\section*{The isotropic oscillator and its levels}

Consider $n\geq 2$ Cartesian coordinates $x_i$ and their momenta $p_i$, acting on square-integrable wave functions of $n$ real variables, with
\begin{equation}
[x_i,p_j]=i\hbar\,\delta_{ij},\qquad [x_i,x_j]=[p_i,p_j]=0 .
\label{eq:ccr}
\end{equation}
The Hamiltonian is
\begin{equation}
H=\sum_{i=1}^{n}\left(\frac{p_i^2}{2m}+\frac{m\omega^2x_i^2}{2}\right).
\label{eq:H}
\end{equation}
The premises are that $H$ is quadratic, that the mass $m>0$ and the frequency $\omega>0$ are the same in every direction, and that there is no spin or other internal variable. All sums are written out, so a repeated index implies no summation.

Define the ladder operators $a_i$ and $a_i^\dagger$ by
\begin{equation}
x_i=\sqrt{\frac{\hbar}{2m\omega}}\,(a_i+a_i^\dagger),\qquad
p_i=i\sqrt{\frac{m\hbar\omega}{2}}\,(a_i^\dagger-a_i).
\label{eq:ladder}
\end{equation}
Equation \eqref{eq:ccr} then becomes $[a_i,a_j^\dagger]=\delta_{ij}$ and $[a_i,a_j]=[a_i^\dagger,a_j^\dagger]=0$. Each term of \eqref{eq:H} becomes $\tfrac12\hbar\omega(a_i^\dagger a_i+a_ia_i^\dagger)$, and therefore
\begin{equation}
H=\hbar\omega\left(\hat N+\frac n2\right),\qquad \hat N=\sum_i a_i^\dagger a_i .
\label{eq:HN}
\end{equation}
By the completeness of the one-dimensional oscillator eigenfunctions, the product states
\begin{equation}
|v_1,\dots,v_n\rangle=\prod_i\frac{(a_i^\dagger)^{v_i}}{\sqrt{v_i!}}\,|0\rangle,\qquad v_i=0,1,2,\dots,
\label{eq:basis}
\end{equation}
form an orthonormal basis, where $|0\rangle$ is the normalised state annihilated by every $a_i$. Operator identities below are understood on finite linear combinations of these states. The states with $v_1+\dots+v_n=N$ span \emph{level} $N$, whose energy is $\varepsilon_N=\hbar\omega(N+n/2)$.

\paragraph{Predict.} How many basis states belong to level $N$? Try $n=3$ and $N=2$ before you look for the general formula.

\medskip
Write $v_1$ dots, a bar, $v_2$ dots, another bar, and so on. Each state corresponds to one row of $N$ dots and $n-1$ bars, and each such row to one state. Choosing the positions of the dots among the $N+n-1$ places gives the degeneracy
\begin{equation}
d_N=\binom{N+n-1}{N}=\frac{(N+n-1)!}{N!\,(n-1)!}.
\label{eq:dim}
\end{equation}
For $n=3$ this is $(N+1)(N+2)/2$, so level 2 holds six states.

\section*{The conserved operators}

\paragraph{Predict.} Among the products $a_ia_j$, $a_i^\dagger a_j$ and $a_i^\dagger a_j^\dagger$, which commute with $H$, and how many of them are there?

\medskip
The first product lowers $N$ by two and the last raises it by two. The middle one moves a quantum from direction $j$ to direction $i$, so define the $n^2$ operators
\begin{equation}
E_{ij}=a_i^\dagger a_j,\qquad E_{ij}^\dagger=E_{ji}.
\end{equation}
The product rule $[XY,Z]=X[Y,Z]+[X,Z]Y$ gives
\begin{equation}
[E_{ij},a_r^\dagger]=\delta_{jr}\,a_i^\dagger,\qquad [E_{ij},a_s]=-\delta_{is}\,a_j .
\label{eq:Ea}
\end{equation}
Applying these to the two factors of $E_{rs}=a_r^\dagger a_s$ in turn yields
\begin{equation}
[E_{ij},E_{rs}]=\delta_{jr}E_{is}-\delta_{is}E_{rj}.
\label{eq:algebra}
\end{equation}
Set $s=r$ and sum over $r$. The right side becomes $E_{ij}-E_{ij}=0$, so $E_{ij}$ commutes with $\hat N$, and by \eqref{eq:HN}
\begin{equation}
[H,E_{ij}]=0 .
\label{eq:conserved}
\end{equation}
Isotropy enters at this step. With unequal frequencies, \eqref{eq:algebra} would give $[\sum_r\hbar\omega_rE_{rr},E_{ij}]=\hbar(\omega_i-\omega_j)E_{ij}$, which vanishes if and only if $\omega_i=\omega_j$.

\paragraph{Predict.} Split $E_{ij}$ into parts antisymmetric and symmetric in $i$ and $j$. Which part is an angular momentum, and what is the other in terms of $x_i$ and $p_i$?

\medskip
Define the angular momentum components and the Fradkin tensor by
\begin{equation}
L_{ij}=x_ip_j-x_jp_i,\qquad
F_{ij}=\frac{p_ip_j}{2m}+\frac{m\omega^2x_ix_j}{2}.
\end{equation}
From \eqref{eq:ladder},
\begin{equation}
x_ip_j=\frac{i\hbar}{2}\left(a_i^\dagger a_j^\dagger-a_ia_j+E_{ji}-E_{ij}+\delta_{ij}\right).
\end{equation}
The first two terms and the last are symmetric in $i$ and $j$, so they cancel in $L_{ij}$:
\begin{equation}
L_{ij}=-i\hbar\,(E_{ij}-E_{ji}).
\label{eq:L}
\end{equation}
The same substitution in $F_{ij}$ gives
\begin{equation}
F_{ij}=\frac{\hbar\omega}{4}\left[(a_i+a_i^\dagger)(a_j+a_j^\dagger)-(a_i^\dagger-a_i)(a_j^\dagger-a_j)\right].
\end{equation}
The terms with two creation or two annihilation operators cancel, leaving $2a_i^\dagger a_j+2a_ia_j^\dagger$ in the bracket. Since $a_ia_j^\dagger=E_{ji}+\delta_{ij}$,
\begin{equation}
F_{ij}=\frac{\hbar\omega}{2}\left(E_{ij}+E_{ji}+\delta_{ij}\right).
\label{eq:F}
\end{equation}
Equations \eqref{eq:L} and \eqref{eq:F} can be inverted:
\begin{equation}
E_{ij}=\frac{F_{ij}}{\hbar\omega}+\frac{i\,L_{ij}}{2\hbar}-\frac{\delta_{ij}}{2}.
\end{equation}
Thus, up to additive constants, the $n^2$ operators $E_{ij}$ are linear combinations of $n(n-1)/2$ angular momentum components and $n(n+1)/2$ Fradkin components. These are Hermitian, and by \eqref{eq:conserved} each commutes with $H$. The Hamiltonian is itself the trace, $H=\sum_iF_{ii}$.

\section*{From the algebra to the group}

For any complex $n\times n$ matrix $A$ define
\begin{equation}
Q(A)=\sum_{i,j}A_{ij}E_{ij}.
\end{equation}

\paragraph{Predict.} Use \eqref{eq:algebra} to express $[Q(A),Q(B)]$ through the matrices $A$ and $B$. For which $A$ is $Q(A)$ Hermitian?

\medskip
Multiply \eqref{eq:algebra} by $A_{ij}B_{rs}$ and sum over all four indices:
\begin{equation}
[Q(A),Q(B)]=\sum_{i,s}(AB)_{is}E_{is}-\sum_{r,j}(BA)_{rj}E_{rj}=Q([A,B]).
\end{equation}
Moreover, \eqref{eq:Ea} gives
\begin{equation}
[Q(A),a_r^\dagger]=\sum_i a_i^\dagger A_{ir}.
\label{eq:Qa}
\end{equation}
Because $Q(A)|0\rangle=0$, the matrix of $Q(A)$ in level 1 is $A$ itself. Hence $Q(A)=0$ implies $A=0$, and the $E_{ij}$ are linearly independent. Since $Q(A)^\dagger=Q(A^\dagger)$, the operator $Q(A)$ is Hermitian if and only if $A$ is. The Lie algebra $\mathfrak u(n)$ consists of the matrices $iA$ with $A$ Hermitian, so the operators $iQ(A)$ form a faithful copy of $\mathfrak u(n)$.

By the spectral theorem every unitary matrix can be written $U=e^{iA}$ with $A$ Hermitian. Define the unitary operator $T(U)=e^{iQ(A)}$, whose series converges on each level because the level has finite dimension. In the nested-commutator expansion of $T a_r^\dagger T^\dagger$, each commutator supplies one factor $iA$ by \eqref{eq:Qa}, so the series sums to
\begin{equation}
T(U)\,a_r^\dagger\,T(U)^\dagger=\sum_i a_i^\dagger U_{ir},\qquad T(U)|0\rangle=|0\rangle .
\label{eq:T}
\end{equation}
These relations fix the action of $T(U)$ on every state \eqref{eq:basis}, so $T(U)$ does not depend on which $A$ was chosen for $U$. Applying them twice gives $T(U)T(V)=T(UV)$. Every $T(U)$ commutes with $H$ by \eqref{eq:conserved}, and $U(n)$ is therefore a symmetry group of the oscillator.

\paragraph{Predict.} Is every $T(U)$ a rotation or reflection of the coordinates? Try $U=\mathrm{diag}(e^{i\theta},1,\dots,1)$.

\medskip
For real $U$, the operators $a_r$ and $a_r^\dagger$ transform with the same orthogonal matrix, and so do $x_r$ and $p_r$. These are the rotations and reflections, the subgroup $O(n)$. For the proposed $U$, however, $a_1^\dagger$ acquires the factor $e^{i\theta}$ and $a_1$ the factor $e^{-i\theta}$. Equation \eqref{eq:ladder} then gives
\begin{equation}
T\,x_1\,T^\dagger=x_1\cos\theta+\frac{p_1}{m\omega}\sin\theta .
\end{equation}
This symmetry mixes a position with a momentum. In that sense it is hidden: it is not a transformation of the coordinates alone.

\section*{Each level is one irreducible representation}

A state of level $N$ can be written
\begin{equation}
\sum_{i_1,\dots,i_N}C_{i_1\dots i_N}\,a_{i_1}^\dagger\cdots a_{i_N}^\dagger|0\rangle .
\end{equation}
The creation operators commute, so the states correspond one to one to totally symmetric tensors $C$. By \eqref{eq:T}, $T(U)$ acts on each index of $C$ with the matrix $U$. Level $N$ therefore carries the symmetric tensor representation of rank $N$.

To examine its invariant subspaces, represent the state $P(a_1^\dagger,\dots,a_n^\dagger)|0\rangle$ by the polynomial $P(z_1,\dots,z_n)$. Then $a_i^\dagger$ multiplies by $z_i$. Commuting $a_i$ to the right until it annihilates $|0\rangle$ differentiates the polynomial, so $a_i$ acts as $\partial_i=\partial/\partial z_i$, and
\begin{equation}
E_{ij}\;\longleftrightarrow\;z_i\,\partial_j .
\end{equation}
Level $N$ becomes the space of homogeneous polynomials of degree $N$.

\paragraph{Predict.} Starting from an arbitrary nonzero state of level $N$, can the $E_{ij}$ move all the quanta into direction 1? Can they then produce any basis state?

\medskip
Let $W$ be a nonzero subspace of level $N$ that is invariant under every $T(U)$. Differentiating $e^{itQ(A)}$ at $t=0$ shows that $W$ is invariant under every Hermitian $Q(A)$, and hence under their complex combinations $E_{ij}$.

Take a nonzero $P$ in $W$. Among its monomials choose one, $\gamma\,z_1^{v_1}\cdots z_n^{v_n}$ with $\gamma\neq0$, whose exponent $v_1$ is smallest. Apply $E_{12}^{v_2}\cdots E_{1n}^{v_n}$, which acts as $z_1^{N-v_1}\partial_2^{v_2}\cdots\partial_n^{v_n}$. A monomial of $P$ with exponents $v_j'$ is annihilated unless $v_j'\geq v_j$ for every $j\geq2$. The choice of $v_1$ also requires $\sum_{j\geq2}v_j'\leq\sum_{j\geq2}v_j$. Together these conditions force $v_j'=v_j$, so just the chosen monomial contributes:
\begin{equation}
E_{12}^{v_2}\cdots E_{1n}^{v_n}\,P=\gamma\,v_2!\cdots v_n!\;z_1^N .
\end{equation}
Thus $W$ contains $z_1^N$. For any exponents $w_i$ whose sum is $N$,
\begin{equation}
E_{21}^{w_2}\cdots E_{n1}^{w_n}\,z_1^N=\frac{N!}{w_1!}\,z_1^{w_1}\cdots z_n^{w_n},
\end{equation}
so $W$ contains every monomial of degree $N$ and is the whole level.

\textbf{Under the premises \eqref{eq:ccr} and \eqref{eq:H}, level $N$ is the symmetric irreducible representation of $U(n)$, with the dimension \eqref{eq:dim}.}

A perturbation that commutes with all the $E_{ij}$ commutes with $\hat N$ and so maps each level into itself. By Schur's lemma it acts there as a multiple of the identity. It can shift a level but cannot split it.

\section*{Angular momentum within a level}

\paragraph{Predict.} For $n=3$, a multiplet of angular momentum $\ell$ has $2\ell+1$ states, with $\ell$ an integer. Which multiplets make up the six states of level 2?

\medskip
Define $L^2=\sum_{i<j}L_{ij}^2$. Squaring \eqref{eq:L} and extending the sum to all $i$ and $j$ gives
\begin{equation}
\frac{L^2}{\hbar^2}=\sum_{i,j}\left(E_{ij}E_{ji}-E_{ij}E_{ij}\right).
\end{equation}
Introduce $K=\sum_ia_ia_i$, which acts on polynomials as the Laplacian $\sum_i\partial_i^2$, while $K^\dagger$ multiplies by $\sum_iz_i^2$. Move the creation operators to the left, and use $\sum_{i,j}a_i^\dagger a_j^\dagger a_ja_i=\hat N(\hat N-1)$:
\begin{equation}
\sum_{i,j}E_{ij}E_{ji}=\hat N(\hat N-1)+n\hat N,\qquad
\sum_{i,j}E_{ij}E_{ij}=K^\dagger K+\hat N .
\end{equation}
Subtraction yields
\begin{equation}
L^2=\hbar^2\left[\hat N(\hat N+n-2)-K^\dagger K\right].
\label{eq:L2}
\end{equation}

Now set $n=3$ and $L_z=L_{12}$. The polynomial $(z_1+iz_2)^\ell$ has degree $\ell$. Its Laplacian vanishes, because the second derivatives with respect to $z_1$ and $z_2$ differ by the factor $i^2=-1$. By \eqref{eq:L2} it is an eigenstate of $L^2$ with eigenvalue $\hbar^2\ell(\ell+1)$. Acting with $L_z=-i\hbar(z_1\partial_2-z_2\partial_1)$ gives the eigenvalue $\hbar\ell$.

\paragraph{Predict.} Which operator raises $N$ without changing $\ell$, and by how much does it raise $N$?

\medskip
Each $z_i\partial_j-z_j\partial_i$ annihilates $z_1^2+z_2^2+z_3^2$, so by the product rule $K^\dagger$ commutes with every $L_{ij}$. It raises the degree by two. The nonzero polynomials
\begin{equation}
P_{q\ell}=(z_1^2+z_2^2+z_3^2)^q\,(z_1+iz_2)^\ell,\qquad q=0,1,2,\dots,
\end{equation}
therefore have angular momentum $\ell$ and lie in level $N=2q+\ell$. By the theory of angular momentum, repeated lowering of $L_z$ generates $2\ell+1$ states from each, all in the same level. Multiplets of different $\ell$ are orthogonal.

It remains to show that these multiplets fill the level. For $N\geq2$,
\begin{equation}
d_N-d_{N-2}=\frac{(N+1)(N+2)-(N-1)N}{2}=2N+1 .
\end{equation}
Starting from $d_0=1$ and $d_1=3$, induction gives
\begin{equation}
d_N=\sum_{\ell}(2\ell+1),\qquad \ell=N,\;N-2,\;\dots,\;1\text{ or }0 .
\label{eq:content}
\end{equation}
No states are left over. Each listed $\ell$ occurs once, and the list ends at 1 for odd $N$ and at 0 for even $N$. Level 2 consists of $\ell=2$ and $\ell=0$.

\paragraph{Predict.} Rotations commute with $L^2$ and cannot connect these two multiplets. Which conserved operator does?

\medskip
Take the normalised states of level 2
\begin{equation}
|S\rangle=\frac{K^\dagger|0\rangle}{\sqrt6},\qquad
|D\rangle=\frac{(a_1^\dagger)^2-(a_2^\dagger)^2}{2}\,|0\rangle .
\end{equation}
The first has $\ell=0$. The second is annihilated by $K$, so it has $\ell=2$ by \eqref{eq:L2}. By \eqref{eq:F}, $F_{11}-F_{22}$ acts as $\hbar\omega(z_1\partial_1-z_2\partial_2)$, which turns $z_1^2+z_2^2+z_3^2$ into $2\hbar\omega(z_1^2-z_2^2)$. Hence
\begin{equation}
(F_{11}-F_{22})|S\rangle=\sqrt{\frac83}\;\hbar\omega\,|D\rangle .
\label{eq:SD}
\end{equation}
The Fradkin tensor connects the two multiplets, and its conservation forces them to have the same energy.

\section*{Numerical illustration: the triply degenerate stretch of a model CH$_4$}

Take a carbon atom of mass $m_{\mathrm C}$ = 12 amu and four hydrogen atoms, each of mass $m_{\mathrm H}$ = 1.008 amu. Assume that the bonds point along the tetrahedral unit vectors $\mathbf e_b$, $b=1,\dots,4$, equal to $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$. Treat each bond as an independent harmonic spring with an assumed force constant $f$ = 500 N/m. The numbers that follow belong to this model.

In terms of the atomic displacements $\mathbf u$, define the linear bond stretches $\xi_b=\mathbf e_b\cdot(\mathbf u_b-\mathbf u_{\mathrm C})$, with conjugate momenta $\pi_b$. As a further premise, set the momenta of bending, rotation and translation to zero. By the chain rule, hydrogen $b$ then has momentum $\pi_b\mathbf e_b$ and the carbon has momentum $-\sum_b\pi_b\mathbf e_b$, so
\begin{equation}
H_{\mathrm{str}}=\sum_b\left(\frac{\pi_b^2}{2m_{\mathrm H}}+\frac{f\xi_b^2}{2}\right)+\frac{1}{2m_{\mathrm C}}\Bigl|\sum_b\pi_b\mathbf e_b\Bigr|^2 .
\end{equation}

\paragraph{Predict.} Which combination of the four stretches leaves the carbon at rest, and how many combinations remain?

\medskip
The bond vectors obey $\sum_b\mathbf e_b=0$ and $\sum_be_{bi}e_{bj}=\tfrac43\delta_{ij}$. The transformation
\begin{equation}
x_0=\frac12\sum_b\xi_b,\qquad x_i=\frac{\sqrt3}{2}\sum_be_{bi}\,\xi_b\quad(i=1,2,3)
\end{equation}
is therefore orthogonal, and the momenta transform in the same way. In particular $\sum_b\pi_be_{bi}=2p_i/\sqrt3$, which does not contain $p_0$. The in-phase stretch $x_0$ leaves the carbon at rest and separates as an oscillator of mass $m_{\mathrm H}$, which we keep in its ground state. The remaining three coordinates have the Hamiltonian \eqref{eq:H} with $n=3$ and
\begin{equation}
\frac1m=\frac1{m_{\mathrm H}}+\frac{4}{3m_{\mathrm C}},\qquad \omega=\sqrt{\frac fm}.
\end{equation}
The inputs give $m$ = 0.906 amu and $\hbar\omega$ = 379 meV. With $h=2\pi\hbar$ and $c$ the speed of light, the wavenumber $\tilde\nu=\hbar\omega/(hc)$ is 3059.7 cm$^{-1}$. Here $\ell$ labels the vibrational angular momentum, which generates rotations in the space of $x_1,x_2,x_3$.

Finally, add to the model the term $H'=hc\,g\,L^2/\hbar^2$, with an assumed $g$ = 10 cm$^{-1}$.

\paragraph{Predict.} Does $H'$ preserve $U(3)$? Into how many components does level 4 split?

\medskip
The term commutes with $H$ and with all $L_{ij}$. By \eqref{eq:SD}, however,
\begin{equation}
\langle D|\,[H',F_{11}-F_{22}]\,|S\rangle=6\,hc\,g\sqrt{\frac83}\;\hbar\omega\neq0,
\end{equation}
so it breaks $U(3)$ while preserving rotations. It is diagonal in the multiplets \eqref{eq:content}, and the wavenumbers above the ground state become
\begin{equation}
\tilde\nu_{N\ell}=N\tilde\nu+g\,\ell(\ell+1).
\end{equation}

\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ & $d_N$ & $N\tilde\nu$ (cm$^{-1}$) & $\ell$ & $2\ell+1$ & $\tilde\nu_{N\ell}$ (cm$^{-1}$)\\
\hline
0 & 1 & 0 & 0 & 1 & 0\\
1 & 3 & 3059.7 & 1 & 3 & 3079.7\\
2 & 6 & 6119.4 & 0 & 1 & 6119.4\\
 & & & 2 & 5 & 6179.4\\
3 & 10 & 9179.2 & 1 & 3 & 9199.2\\
 & & & 3 & 7 & 9299.2\\
4 & 15 & 12238.9 & 0 & 1 & 12238.9\\
 & & & 2 & 5 & 12298.9\\
 & & & 4 & 9 & 12438.9\\
\hline
\end{tabular}
\end{center}

Level 1 is a single rotational multiplet and stays triply degenerate. Level 2 is the first to split, by $6g$ = 60 cm$^{-1}$. The 15 states of level 4, degenerate under $U(3)$, separate into three multiplets of 1, 5 and 9 states spread over $20g$ = 200 cm$^{-1}$.

Level 4 with the full $U(3)$ symmetry, at $g=0$, is compared below with the same level when only rotations remain, at $g>0$, by plotting $\tilde\nu_{4\ell}$ against $g$ at fixed $\tilde\nu$ = 3059.7 cm$^{-1}$. All 15 states meet at 12238.9 cm$^{-1}$ for $g=0$; as $g$ grows, the $\ell=0$ state stays there while the $\ell=2$ and $\ell=4$ multiplets rise by $6g$ and $20g$. The vertical line marks the value $g$ = 10 cm$^{-1}$ used in the table.

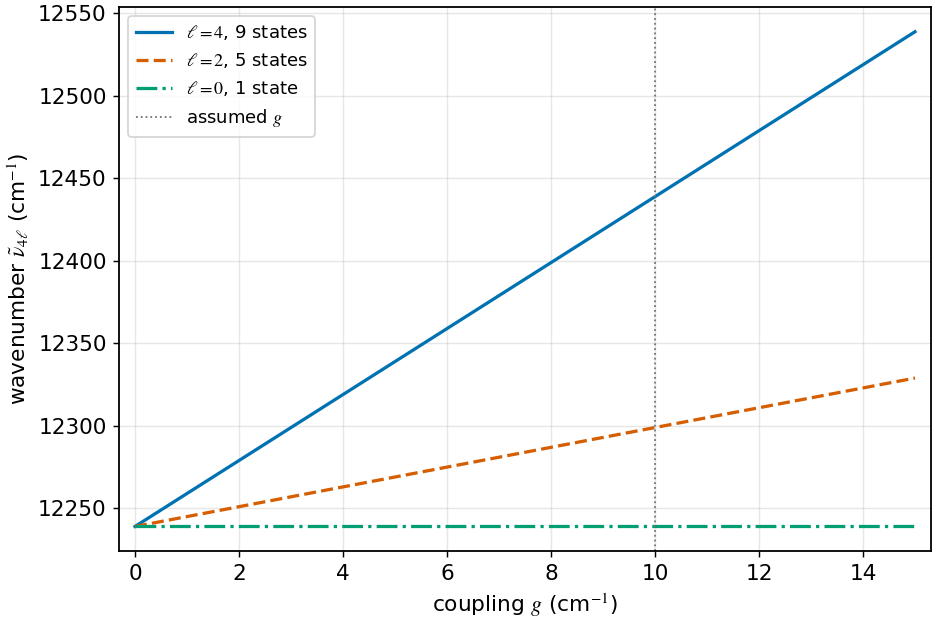

